# From He⁺ to stretched H₂⁺: what replaces $L^2$

Merge the nuclei of H₂⁺ and the electron sees He⁺. There the 2s node is a sphere, the 3d$_{z^2}$ node is a double cone, and $L^2$ labels the states by $l(l+1)$: 0 and 6. Now pull the nuclei apart to $R=4.05$ bohr and hold them fixed, solving the nonrelativistic one-electron problem exactly.

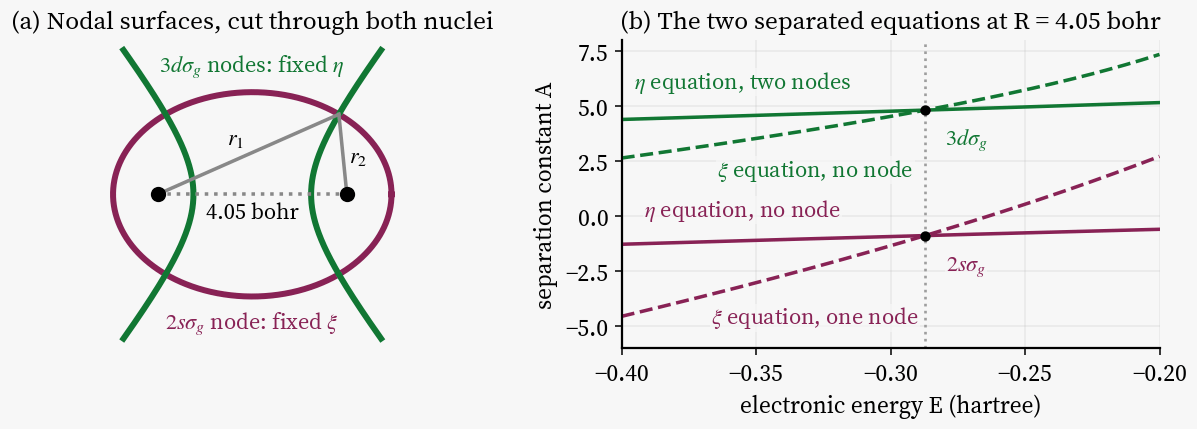

In (a), the sphere has become an ellipsoid of constant $\xi=(r_1+r_2)/R$, and the cone a two-sheeted hyperboloid of constant $\eta=(r_1-r_2)/R$. Each node still belongs to one coordinate.

In (b), the solid curves take over the role of the angular equation. For He⁺ they would be horizontal, at 0 and 6. Here they tilt, with slope $dA/dE=(R^2/2)\langle\eta^2\rangle$. The green one climbs about 0.8 over 0.2 hartree, so $\langle\eta^2\rangle\approx0.8/(0.2\times8.2)\approx0.5$. The label $A$ must therefore be found together with $E$, where solid meets dashed.

The lower black dot sits where no eigenvalue of $L^2$ could: the conserved operator now includes a Coulomb term, which can be negative.

The dotted line joins two states of equal energy, $m$ and parity. Their different heights forbid any coupling, so the levels cross as $R$ varies.